## Limits and scaling of the McGuire bound state

### Dimensional analysis

Take $N\ge2$ bosons of mass $m$ on a line, with

$$H=-\frac{\hbar^2}{2m}\sum_j\partial_j^2+g\sum_{j<k}\delta(x_j-x_k),\qquad g<0 .$$

The constants $\hbar,m,g$ form no dimensionless combination. With $c=mg/\hbar^2$ they give the length $1/|c|$ and the energy $\varepsilon=mg^2/\hbar^2$. The ground-state energy is therefore $\varepsilon$ times a function of $N$: weak and strong attraction differ by a rescaling, with no crossover in $g$.

### The bound state

Integrating the Schrödinger equation across a contact gives $(\partial_{j+1}-\partial_j)\psi=c\psi$ at $x_{j+1}=x_j^+$. Consider

$$\psi=\exp\Big(-\frac{|c|}{2}\sum_{j<k}|x_j-x_k|\Big).$$

For $x_1<\dots<x_N$ this equals $\exp(i\sum_jk_jx_j)$, with a string of rapidities

$$k_j=i|c|\Big(j-\frac{N+1}{2}\Big).$$

Since $i(k_{j+1}-k_j)=c$, the contact condition holds. Being nodeless and normalisable in the relative coordinates, $\psi$ is the ground state, with zero total momentum and

$$E_N=\frac{\hbar^2}{2m}\sum_jk_j^2=-\frac{mg^2}{24\hbar^2}N(N^2-1).$$

Removing one atom costs $\Delta=E_{N-1}-E_N=\varepsilon N(N-1)/8$.

### Small and large $N$

A Hartree product of real normalised orbitals $\phi$ has energy

$$\frac{E_H}{N}=\int\Big[\frac{\hbar^2}{2m}\phi'^2+\frac{g(N-1)}{2}\phi^4\Big]dx .$$

The bright soliton $\phi=\operatorname{sech}(x/\xi)/\sqrt{2\xi}$ gives $E_H/N=\hbar^2/(6m\xi^2)-|g|(N-1)/(6\xi)$. At the minimum, where $\phi$ also solves the Hartree equation,

$$\xi=\frac{2}{|c|(N-1)},\qquad E_H=-\frac{\varepsilon}{24}N(N-1)^2 .$$

Hence

$$\frac{E_H}{E_N}=\frac{N-1}{N+1}=1-\frac2N+O(N^{-2}).$$

The soliton captures one third of the binding energy $\varepsilon/4$ at $N=2$, and half of the binding energy at $N=3$. At large $N$ both energies approach $-\varepsilon N^3/24$ in ratio.

### Weak and strong axial confinement

A potential $m\omega^2x^2/2$ introduces the length $\ell=\sqrt{\hbar/m\omega}$ and the parameter $s=\xi/\ell$, with $\xi$ the untrapped width. We work in the Hartree approximation. Its energy is stationary in $\phi$, so each leading correction is the perturbation evaluated with the unperturbed orbital.

For $s\ll1$ the trap perturbs the soliton, which has $\langle x^2\rangle=\pi^2\xi^2/12$:

$$\frac{E_H}{N}\simeq-\frac{\hbar^2}{6m\xi^2}\Big(1-\frac{\pi^2}{4}s^4\Big).$$

For $s\gg1$ the attraction perturbs the oscillator Gaussian, which has $\int\phi^4dx=1/(\sqrt{2\pi}\,\ell)$:

$$\frac{E_H}{N}\simeq\frac{\hbar\omega}{2}\Big(1-\sqrt{\frac2\pi}\,\frac1s\Big).$$

Each correction cancels its leading term at $s=\sqrt{2/\pi}$. Taking this as the crossover gives

$$N_\times=1+\frac{\sqrt{2\pi}}{|c|\ell},$$

with self-binding dominant for $N\gg N_\times$.

Where does the soliton give way to the oscillator Gaussian? The plot shows the two approximations to $E_H/(N\hbar\omega)$, which depend on $s$ alone and are each continued beyond their range of validity, together with the untrapped soliton value $-1/(6s^2)$ and the free oscillator value $1/2$. The two approximations cross at zero energy at $s=$ 0.798, with the Gaussian lower in energy at larger $s$ and the soliton lower at smaller $s$; at $s=$ 0.303, the value for the lithium-7 model below, the trap barely shifts the soliton energy.

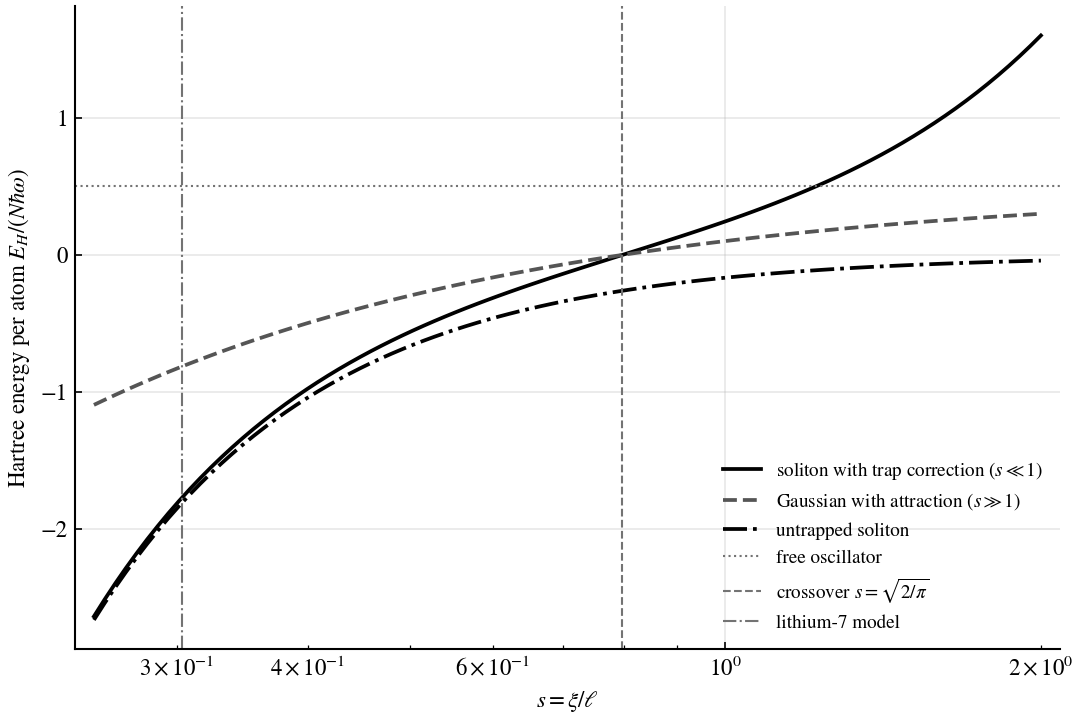

### Transverse confinement

Let the atoms occupy the ground state of a transverse oscillator of length $a_\perp=\sqrt{\hbar/m\omega_\perp}$. Averaging a three-dimensional contact coupling $4\pi\hbar^2a_s/m$ over this state gives $g=2\hbar\omega_\perp a_s$, where $a_s<0$ is the scattering length. The premises are $|a_s|\ll a_\perp$ and $\Delta\ll\hbar\omega_\perp$. Because

$$\frac{\Delta}{\hbar\omega_\perp}=\frac{N(N-1)}{2N_\perp^2},\qquad N_\perp=\frac{a_\perp}{|a_s|},$$

the second requires $N^2\ll 2N_\perp^2$.

### A lithium-7 model

Take $N=$ 4000 atoms of mass 7.016 amu, with assumed parameters $a_s=$ −0.1 nm, $\omega_\perp/2\pi=$ 700 Hz and $\omega/2\pi=$ 5 Hz. The model gives:

| Quantity | Value |
|---|---|
| Pair length $1/\lvert c\rvert$ | 10.3 mm |
| Soliton width $\xi$ | 5.15 µm |
| $E_N/Nk_B$ | −0.435 nK |
| $\Delta/k_B$ | 1.31 nK |
| $s$ | 0.303 |
| $N_\times$ | 1520 |
| $N_\perp$ | 1.43 × 10⁴ |

The atom number lies between $N_\times$ and $N_\perp$, and $\Delta/\hbar\omega_\perp=$ 0.039. To leading order the axial trap reduces $|E_H|$ by the fraction 0.021. This exceeds the relative difference between the untrapped McGuire and Hartree energies, $2/(N+1)=$ 5.0 × 10⁻⁴.